## Purge interval between hydrogen fluoride and ammonia in an exhaust line

A shared exhaust line carries hydrogen fluoride from a chamber clean and then ammonia from a PECVD step. Where the two gases overlap they can form ammonium fluoride or ammonium bifluoride:

$$\mathrm{NH_3(g)+HF(g)\rightleftharpoons NH_4F(s)},\qquad \mathrm{NH_3(g)+2\,HF(g)\rightleftharpoons NH_4HF_2(s)}.$$

The task is to find the shortest purge between the two feeds for which the gas in the line never becomes supersaturated with respect to either salt.

### Premises and notation

1. The line is a single well-mixed volume $V$ at uniform, constant temperature $T$ and constant total pressure. Its walls have the same temperature.
2. Gas enters and leaves at the same constant volumetric rate $q$, measured at the temperature and pressure of the line. Nitrogen makes up the balance of the feed in every step. The residence time is $\tau=V/q$.
3. The gases are ideal, with HF present as the monomer. Walls, dead legs and valves neither store nor release HF or $\mathrm{NH_3}$.
4. The HF feed has partial pressure $p_A$ at the inlet and has run long enough for the line to reach this value. It is stopped abruptly, nitrogen flows for a time $t$, and then ammonia enters with inlet partial pressure $p_B$ and stays on.
5. The line holds no salt at the start. The two salts above, each as a pure bulk solid, are the condensed phases considered. A salt that is absent does not form unless its formation lowers the Gibbs energy.

The partial pressures inside the line are $a$ for HF and $b$ for $\mathrm{NH_3}$. Time $u$ is counted from the moment at which ammonia enters.

### Saturation conditions

The chemical potential of an ideal gas at partial pressure $p$ is $\mu=\mu^\circ+RT\ln(p/p^\circ)$, where $p^\circ$ is the standard pressure. The chemical potential of a pure solid is fixed at fixed temperature and total pressure. The Gibbs energy of forming one mole of ammonium fluoride is therefore a constant minus $RT\ln(ab/p^{\circ 2})$. Let $K_1$ be the value of the product $ab$ at equilibrium with the solid. The Gibbs energy vanishes there, which fixes the constant:

$$\Delta G_1=RT\ln\frac{K_1}{ab}.$$

The same argument for the bifluoride, with two moles of HF per mole of salt, gives

$$\Delta G_2=RT\ln\frac{K_2}{a^2b},$$

where $K_2$ is the value of $a^2b$ at equilibrium. In this convention $K_1$ has the unit of pressure squared and $K_2$ that of pressure cubed.

Neither formation reaction lowers the Gibbs energy as long as

$$ab\le K_1\qquad\text{and}\qquad a^2b\le K_2. \tag{1}$$

Equality means saturation, at which there is no driving force for net growth. While one of the gases is absent, both products are zero and (1) holds.

### Partial pressures without reaction

The amount of a gas with partial pressure $p$ in the line is $pV/(RT)$. It enters at the rate $qp_{\rm in}/(RT)$ and leaves at the rate $qp/(RT)$, because the outgoing gas has the composition of the mixed volume. With no reaction, the balance is

$$\frac{V}{RT}\frac{dp}{dt'}=\frac{q}{RT}(p_{\rm in}-p)
\quad\Longrightarrow\quad
\tau\frac{dp}{dt'}=p_{\rm in}-p, \tag{2}$$

where $t'$ is the running time. For constant $p_{\rm in}$, the difference $p-p_{\rm in}$ obeys a linear decay law, so

$$p(t')=p_{\rm in}+\left[p(0)-p_{\rm in}\right]e^{-t'/\tau}. \tag{3}$$

For HF, $p_{\rm in}=0$ from the moment the clean stops. At time $u$ after the entry of ammonia, HF has been decaying for $t+u$:

$$a(u)=p_A e^{-(t+u)/\tau}. \tag{4}$$

For ammonia, $p_{\rm in}=p_B$ and the initial value is zero:

$$b(u)=p_B\left(1-e^{-u/\tau}\right). \tag{5}$$

The HF continues to leave while the ammonia builds up. The largest overlap therefore does not follow from multiplying the HF pressure at the end of the purge by the full ammonia pressure. It requires the maximum of the product over $u$.

### The largest product for ammonium fluoride

Set $x=e^{-u/\tau}$. As $u$ runs from zero to infinity, $x$ falls from 1 towards 0. Equations (4) and (5) give

$$ab=p_Ap_B\,e^{-t/\tau}\,x(1-x). \tag{6}$$

Completing the square,

$$x(1-x)=\frac14-\left(x-\frac12\right)^2,$$

shows that the factor is at most $1/4$ and reaches this value at $x=1/2$, which is the time $u=\tau\ln2$. Hence

$$(ab)_{\max}=\frac{p_Ap_B}{4}\,e^{-t/\tau}. \tag{7}$$

The first condition in (1) holds at every time if this maximum does not exceed $K_1$. Multiplying by the positive factor $e^{t/\tau}/K_1$ and taking the logarithm gives

$$t\ge t_1,\qquad t_1=\tau\ln\frac{p_Ap_B}{4K_1}. \tag{8}$$

If $p_Ap_B\le4K_1$, the right-hand side is zero or negative and ammonium fluoride requires no purge.

### The largest product for ammonium bifluoride

The second product contains the HF pressure squared:

$$a^2b=p_A^2p_B\,e^{-2t/\tau}\,x^2(1-x). \tag{9}$$

Its maximum follows from the factorisation

$$\frac4{27}-x^2(1-x)=\left(x-\frac23\right)^2\left(x+\frac13\right).$$

Expanding the right-hand side gives $x^3-x^2+4/27$, which equals the left-hand side. For $0\le x\le1$ the right-hand side is non-negative and vanishes at $x=2/3$. The maximum is therefore reached at $u=\tau\ln(3/2)$:

$$(a^2b)_{\max}=\frac{4p_A^2p_B}{27}\,e^{-2t/\tau}. \tag{10}$$

Requiring this to be no larger than $K_2$ gives

$$t\ge t_2,\qquad t_2=\frac{\tau}{2}\ln\frac{4p_A^2p_B}{27K_2}. \tag{11}$$

The factor $1/2$ in front of the logarithm arises because the squared HF pressure decays with the exponent $2t/\tau$.

### The purge interval

Both conditions must hold, and a purge time cannot be negative. The required interval is

$$\boxed{\,t_{\min}=\max\left[0,\;\tau\ln\frac{p_Ap_B}{4K_1},\;\frac{\tau}{2}\ln\frac{4p_A^2p_B}{27K_2}\right].\,} \tag{12}$$

The calculation used partial pressures without reaction, and this is consistent. With reaction, the balances (2) acquire loss terms for the formation of salt. For $t\ge t_{\min}$, the solutions (4) and (5) satisfy (1) at all times. By premise 5 no salt then forms, the loss terms are zero, and (4) and (5) also solve the full balances.

For $t<t_{\min}$, at least one maximum of the non-reacting solution lies above its saturation value. The gas would then become supersaturated unless salt formation had already begun. The premises give no nucleation rate, so they do not determine when or how much salt appears. Equation (12) is thus the shortest interval that excludes supersaturation.

### Which salt sets the interval

Subtracting (11) from (8) gives

$$t_1-t_2=\frac{\tau}{2}\left[2\ln\frac{p_Ap_B}{4K_1}-\ln\frac{4p_A^2p_B}{27K_2}\right]
=\frac{\tau}{2}\ln\frac{27K_2\,p_B}{64K_1^2}. \tag{13}$$

The HF feed pressure cancels. When $t_{\min}$ is positive, ammonium fluoride sets the interval if

$$p_B>p_B^*,\qquad p_B^*=\frac{64K_1^2}{27K_2}, \tag{14}$$

and ammonium bifluoride sets it if $p_B<p_B^*$. At $p_B=p_B^*$ the two intervals are equal.

### Consequence of a purge that is too short

Suppose that $0\le t<t_1$. The non-reacting solution then exceeds saturation with respect to ammonium fluoride during a finite time window. Equation (8) gives $K_1=(p_Ap_B/4)e^{-t_1/\tau}$. Setting (6) equal to $K_1$ yields

$$x(1-x)=\frac14e^{-(t_1-t)/\tau}.$$

The two roots of this quadratic equation are

$$x_\pm=\frac{1\pm r}{2},\qquad r=\sqrt{1-e^{-(t_1-t)/\tau}}.$$

Since $u=-\tau\ln x$, the window opens at $-\tau\ln x_+$ and closes at $-\tau\ln x_-$. Its length is

$$\Delta u=\tau\ln\frac{1+r}{1-r}. \tag{15}$$

The length tends to zero as $t$ approaches $t_1$, in agreement with (8).

### Effect of the nitrogen flow

Let the molar feed rates $\Phi_A$ of HF and $\Phi_B$ of ammonia be fixed while the total flow $q$ is changed through the nitrogen. The ideal-gas law gives the inlet pressures $p_A=RT\Phi_A/q$ and $p_B=RT\Phi_B/q$. Equation (8) becomes

$$t_1=\frac{V}{q}\ln\frac{(RT)^2\Phi_A\Phi_B}{4K_1q^2}. \tag{16}$$

As long as $t_1$ is positive, a larger $q$ reduces both the prefactor and the logarithm. Additional nitrogen therefore shortens this interval in two ways: it sweeps the volume faster, and it dilutes both feeds.

### Reversed order

When the line returns from ammonia to HF, the roles of (4) and (5) are exchanged. For a preceding ammonia feed that has filled the line to $p_B$,

$$b=p_Be^{-(t+u)/\tau},\qquad a=p_A\left(1-e^{-u/\tau}\right),$$

where $u$ now starts with the entry of HF. The product $ab$ is again given by (6), so $t_1$ is unchanged. For the bifluoride,

$$a^2b=p_A^2p_B\,e^{-t/\tau}\,x(1-x)^2.$$

Replacing $x$ by $1-x$ in the factorisation above shows that the maximum of $x(1-x)^2$ is again $4/27$, now at $x=1/3$. The gas being purged enters this product to the first power, and the condition becomes

$$t\ge\tau\ln\frac{4p_A^2p_B}{27K_2}=2t_2. \tag{17}$$

When $t_2$ is positive, the bifluoride thus demands twice the purge on the return to HF. The interval (12) is therefore too short for the reversed order if $2t_2$ exceeds both $t_1$ and zero.

### Numerical illustration: HF clean followed by ammonia

Consider a model exhaust line with volume $V=$ 0.01 m³ and volumetric flow $q=$ 0.001 m³/s. Its residence time is

$$\tau=\frac Vq=10\ \mathrm{s}.$$

The inlet partial pressures are $p_A=$ 500 Pa for HF during the clean and $p_B=$ 2000 Pa for ammonia during the PECVD step. At the temperature of the line, the saturation products are assumed to be $K_1=$ 1 Pa² for ammonium fluoride and $K_2=$ 2 Pa³ for ammonium bifluoride. The resulting times belong to this model.

Equations (8) and (11) give

$$t_1=124\ \mathrm{s},\qquad t_2=87.1\ \mathrm{s}.$$

Ammonium fluoride sets the interval. This agrees with (14), since the limiting ammonia pressure is $p_B^*=$ 1.19 Pa, below the inlet value. The required purge is

$$t_{\min}=124\ \mathrm{s},$$

or 12.4 residence times.

The plot below shows $t_1$ and $t_2$ against the ammonia inlet pressure $p_B$, with $p_A=$ 500 Pa, $\tau=$ 10 s, $K_1=$ 1 Pa² and $K_2=$ 2 Pa³ held fixed. The higher curve gives the required purge: the bifluoride sets it to the left of $p_B^*$ and ammonium fluoride to the right, where $t_1$ rises twice as steeply as $t_2$.

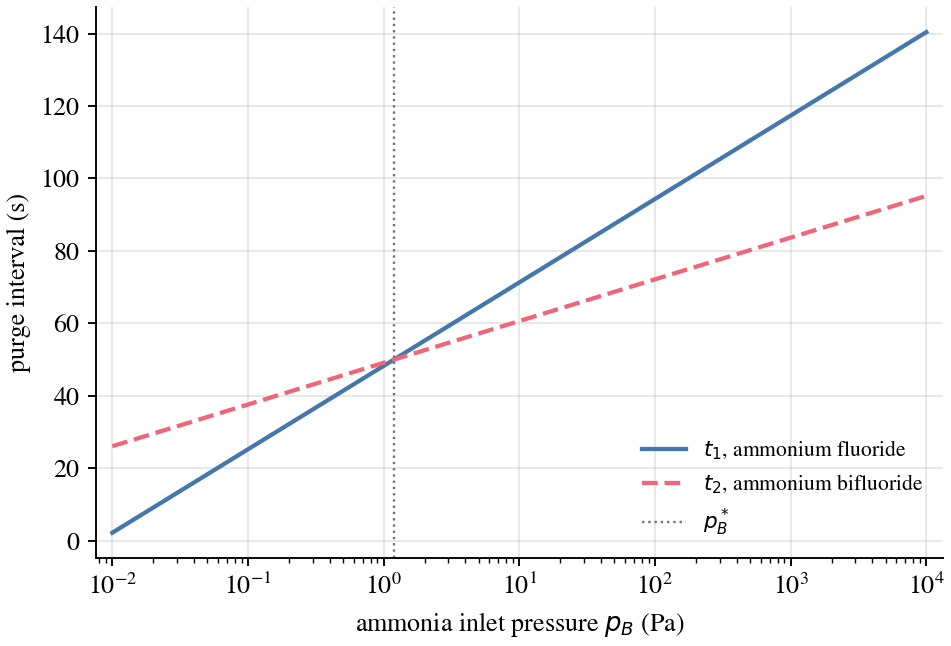

The partial pressures confirm the result. When ammonia enters, the remaining HF pressure is 0.00200 Pa. The product $ab$ peaks 6.93 s later, when HF has fallen to 0.00100 Pa and ammonia has risen to 1000 Pa. Their product is 1 Pa², equal to the assumed $K_1$. With the same purge, the largest value of $a^2b$ is 0.00119 Pa³, below the assumed $K_2$. The model line therefore reaches saturation with respect to ammonium fluoride at one instant and remains undersaturated with respect to ammonium bifluoride throughout.